# Appendix: Linear radial growth of a thin oxide platelet, from two capture patterns

## A.1 Statement and premises

An oxide platelet in a silicon crystal is a disc of fixed thickness $h$ and radius $a$. It grows by taking up dissolved oxygen. For $h\ll a$ the radius grows at a constant speed,

$$\frac{da}{dt}=v=\frac{4D\,(C_O-C_i)}{\pi h\,C_p}. \tag{A1}$$

Here $D$ is the diffusivity of dissolved oxygen, $C_O$ its concentration far from the platelet, $C_i$ its concentration at the platelet surface, and $C_p$ the concentration of oxygen atoms inside the platelet. All concentrations count atoms per volume, and $\Delta C=C_O-C_i>0$.

The premises are:

1. The platelet is isolated in an unbounded crystal, and $D$, $C_O$, $C_i$, $C_p$ and $h$ are constant in time.
2. At each instant the concentration field is the stationary one for the current radius, so $\nabla^2C=0$ outside the platelet.
3. Captured oxygen moves along the interface without delay and extends the rim at fixed $h$. Oxygen that was already dissolved in the newly covered volume is not counted.
4. The capturing surface is a flat disc of zero thickness, and $h$ enters through the stored amount of oxygen. Section A.5 replaces this premise by a bound for finite $h$.

The model below describes the capture by two basis functions. Its solution is closed, and it satisfies the full diffusion problem at every point of the disc.

## A.2 Two capture patterns

Let $q(\mathbf r)$ be the number of atoms captured per time and per area of the disc, both faces taken together. A point sink that captures $J$ atoms per time lowers the stationary concentration at distance $R$ by $J/(4\pi DR)$. Superposition gives

$$C(\mathbf r)=C_O-\frac{1}{4\pi D}\int_{\rm disc}\frac{q(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r'. \tag{A2}$$

The model allows a uniform pattern $f_u$ and an edge-weighted pattern $f_e$:

$$q=J_uf_u+J_ef_e,\qquad f_u=\frac{1}{\pi a^2},\qquad f_e=\frac{1}{2\pi a\sqrt{a^2-r^2}}. \tag{A3}$$

Each pattern has unit integral over the disc, so the total capture rate is $J=J_u+J_e$.

Two unknowns need two conditions. The mean of $C$ over the disc, weighted once with $f_u$ and once with $f_e$, is set equal to $C_i$. With

$$M_{mn}=\frac{1}{4\pi D}\iint\frac{f_m(\mathbf r)f_n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r',\qquad m,n\in\{u,e\}, \tag{A4}$$

the conditions read $M_{uu}J_u+M_{ue}J_e=\Delta C$ and $M_{eu}J_u+M_{ee}J_e=\Delta C$. The matrix is symmetric, so three elements are needed.

**The edge-weighted pattern.** Take a point $P$ inside the disc and draw a chord through it. Let $s$ be the position along the chord measured from $P$, with the ends at $-s_1$ and $s_2$. On the chord, $a^2-r^2$ is a quadratic function of $s$ with leading coefficient $-1$ that vanishes at both ends. Hence $a^2-r^2=(s+s_1)(s_2-s)$.

In polar coordinates about $P$ the area element is $|s|\,ds\,d\varphi$, where $s$ takes both signs and $0\le\varphi<\pi$. The factor $|s|$ cancels the inverse distance. Therefore

$$\int_{\rm disc}\frac{d^2r'}{|\mathbf r-\mathbf r'|\sqrt{a^2-r'^2}}=\int_0^{\pi}d\varphi\int_{-s_1}^{s_2}\frac{ds}{\sqrt{(s+s_1)(s_2-s)}}=\int_0^\pi\pi\,d\varphi=\pi^2. \tag{A5}$$

The inner integral equals $\pi$ for every chord: with $x$ measured from the chord's midpoint and $L$ its half-length, it is $\int_{-L}^{L}dx/\sqrt{L^2-x^2}$. The result does not depend on the position of $P$. The edge-weighted pattern thus lowers the concentration by the same amount everywhere on the disc,

$$\frac{J_e}{4\pi D}\cdot\frac{1}{2\pi a}\cdot\pi^2=\frac{J_e}{8Da}. \tag{A6}$$

A weighted mean of a constant is that constant, so $M_{ee}=M_{ue}=1/(8Da)$.

**The uniform pattern.** Let $I(a)$ be the integral of $1/|\mathbf r-\mathbf r'|$ over all ordered pairs of points in the disc. Seen from a point on the rim, the integral of the inverse distance over the disc is the chord length integrated over the angle:

$$\int_{-\pi/2}^{\pi/2}2a\cos\varphi\,d\varphi=4a. \tag{A7}$$

Adding a ring of area $2\pi a\,da$ adds its pairs with the disc twice, once in each order. This gives $dI/da=2\cdot2\pi a\cdot4a=16\pi a^2$, and with $I(0)=0$ it follows that $I=16\pi a^3/3$. Division by $(\pi a^2)^2$ yields a mean inverse distance of $16/(3\pi a)$, so

$$M_{uu}=\frac{1}{4\pi D}\cdot\frac{16}{3\pi a}=\frac{\kappa}{8Da},\qquad \kappa=\frac{32}{3\pi^2}. \tag{A8}$$

The value is $\kappa=$ 1.0808.

## A.3 Closed solution

The two conditions become

$$\frac{1}{8Da}\begin{pmatrix}\kappa&1\\1&1\end{pmatrix}\begin{pmatrix}J_u\\J_e\end{pmatrix}=\Delta C\begin{pmatrix}1\\1\end{pmatrix}. \tag{A9}$$

Subtracting the second row from the first leaves $(\kappa-1)J_u=0$. Since $\kappa\neq1$,

$$J_u=0,\qquad J_e=J=8Da\,\Delta C. \tag{A10}$$

The uniform pattern drops out. The single function $f_e$ therefore suffices, and the two-function model reduces to a one-function model with the same capture rate.

The platelet holds $N=\pi a^2hC_p$ oxygen atoms. Premise 3 equates $dN/dt$ with $J$:

$$2\pi a h C_p\,\frac{da}{dt}=8Da\,\Delta C. \tag{A11}$$

The radius cancels, and Eq. (A1) follows. With the starting radius $a_s$ at $t=0$,

$$a(t)=a_s+vt,\qquad N(t)=\pi hC_p\,(a_s+vt)^2. \tag{A12}$$

The radius grows linearly in time, the capture rate $J$ grows linearly with it, and the stored amount grows as the square of the radius.

## A.4 Comparison with the full diffusion problem

The model imposed two weighted means. The full problem demands $C=C_i$ at every point of the disc. By Eq. (A6) the solution with $J_u=0$ and $J_e=8Da\,\Delta C$ meets this stronger demand, because the lowering equals $\Delta C$ at each point. The field (A2) also obeys $\nabla^2C=0$ outside the disc and tends to $C_O$ at large distance. By the maximum principle these conditions have a single continuous solution. The two-function result is thus the solution of the full problem under premises 1 to 4.

Keeping the uniform pattern alone and imposing the mean weighted with $f_u$ gives a different rate. The first condition with $J_e=0$ yields

$$J=\frac{8Da\,\Delta C}{\kappa}=\frac{3\pi^2}{4}\,Da\,\Delta C. \tag{A13}$$

This rate is also proportional to $a$, so the radius again grows linearly, but the speed is $v/\kappa$, or 0.925 times $v$. The linear law thus follows from a capture rate proportional to $a$, while the edge-weighted pattern gives the factor 8.

The figure compares the lowering of the concentration across the disc for the uniform pattern alone, at the rate (A13), and for the edge-weighted pattern, at the rate (A10). The uniform pattern lowers the concentration by 1.18 $\Delta C$ at the centre and by only 0.750 $\Delta C$ at the rim, so it meets the surface condition only in the mean. The required lowering $\Delta C$ is reached at every point by the edge-weighted pattern.

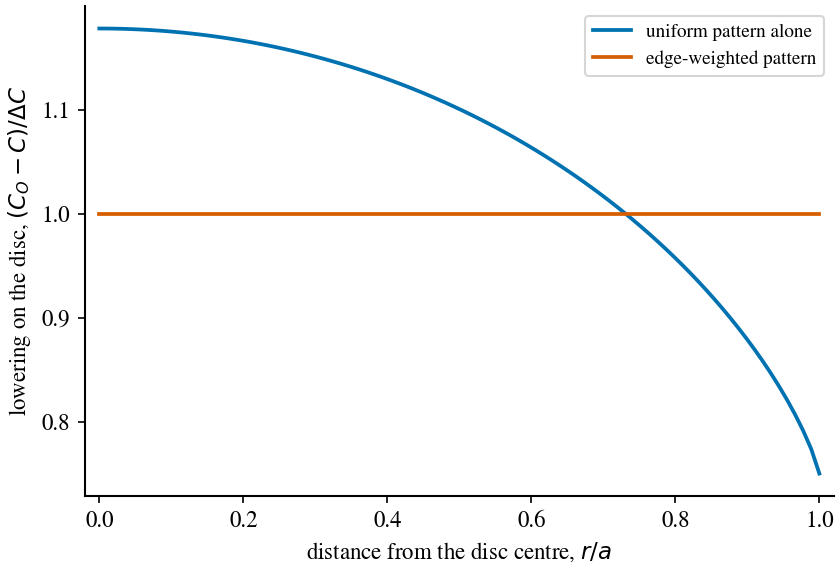

That pattern also fixes where the oxygen arrives. The share captured within radius $r$ is

$$\int_0^r f_e(r')\,2\pi r'\,dr'=1-\sqrt{1-r^2/a^2}. \tag{A14}$$

It equals one half at $r^2=3a^2/4$. The outer quarter of the disc area captures half of the oxygen.

## A.5 Finite thickness

For a platelet of finite thickness, let its whole surface be at $C_i$. The lowering $C_O-C$ is then harmonic outside the platelet and tends to zero far away. If one body contains another and both have surface concentration $C_i$, the maximum principle makes the lowering around the larger body at least as large everywhere outside it. The capture rate is $4\pi D$ times the limit of $R\,(C_O-C)$ at large distance $R$, so the larger body captures at least as much.

The platelet contains a flat disc of radius $a$. It is contained in an oblate spheroid with semi-axes $A$ in the plane and $B$ along the normal if its rim corners lie on the spheroid:

$$\frac{a^2}{A^2}+\frac{h^2}{4B^2}=1. \tag{A15}$$

Set $\varepsilon=h/a<1$ and choose $B^2=ah/4$. Then $A^2=a^2/(1-\varepsilon)$. The known capacitance of a conducting oblate spheroid, carried over to diffusion, gives the capture rate $4\pi D\,\Delta C\sqrt{A^2-B^2}/\arccos(B/A)$. Division by $8Da\,\Delta C$ gives the upper bound in

$$1\le\frac{1}{v}\frac{da}{dt}\le g(\varepsilon),\qquad g(\varepsilon)=\frac{\pi}{2}\,\frac{\sqrt{\dfrac{1}{1-\varepsilon}-\dfrac{\varepsilon}{4}}}{\arccos\!\left(\tfrac12\sqrt{\varepsilon(1-\varepsilon)}\right)}. \tag{A16}$$

As $\varepsilon\to0$, the numerator tends to 1 and the arccosine to $\pi/2$, so $g\to1$. The speed of the finite platelet therefore tends to $v$ when $h/a\to0$, which is the content of Eq. (A1) for $h\ll a$.

## A.6 Numbers for a model platelet

The platelet is 4 nm thick, the temperature is 900 °C, and the far concentration is $C_O=$ 7 × 10¹⁷ cm⁻³. The remaining parameters are assumed:

- diffusivity $D=$ 2 × 10⁻¹² cm² s⁻¹;
- surface concentration $C_i=$ 5 × 10¹⁶ cm⁻³;
- oxygen concentration in the platelet $C_p=$ 4.5 × 10²² cm⁻³;
- starting radius $a_s=$ 40 nm.

The temperature enters through the assumed $D$ and $C_i$. The numbers below belong to this model platelet.

The driving difference is $\Delta C=$ 6.50 × 10¹⁷ cm⁻³. Equation (A1) gives

$$v=\frac{4D\,\Delta C}{\pi hC_p},$$

with the value 9.20 × 10⁻⁴ nm s⁻¹. The uniform pattern alone, with the rate (A13), would give 8.51 × 10⁻⁴ nm s⁻¹.

The table follows from Eqs. (A10) and (A12). Its last column is the bound $g(h/a)$ of Eq. (A16), evaluated at the listed radius.

| $t$ (s) | $a$ (nm) | $J$ (atoms s⁻¹) | $N$ (atoms) | $g(h/a)$ |
|---|---|---|---|---|
| 0 | 40 | 41.6 | 9.05 × 10⁵ | 1.15 |
| 50000 | 86.0 | 89.4 | 4.18 × 10⁶ | 1.09 |
| 100000 | 132 | 137 | 9.85 × 10⁶ | 1.07 |
| 150000 | 178 | 185 | 1.79 × 10⁷ | 1.06 |

Equal time steps add equal increments of 46.0 nm to the radius. At the starting radius, finite thickness raises the instantaneous speed by at most 15 %. At the last listed radius the bound has fallen to 5.9 %.

Premise 2 can be compared with the motion of the rim. During the diffusion time $a^2/D$ the rim advances by the fraction

$$\frac{va}{D}=\frac{4a\,\Delta C}{\pi hC_p} \tag{A17}$$

of the radius. At the last listed radius this fraction is 8.2 × 10⁻⁴. It is proportional to $a$ and does not contain $D$: a faster diffusivity shortens the diffusion time and raises the growth speed by the same factor.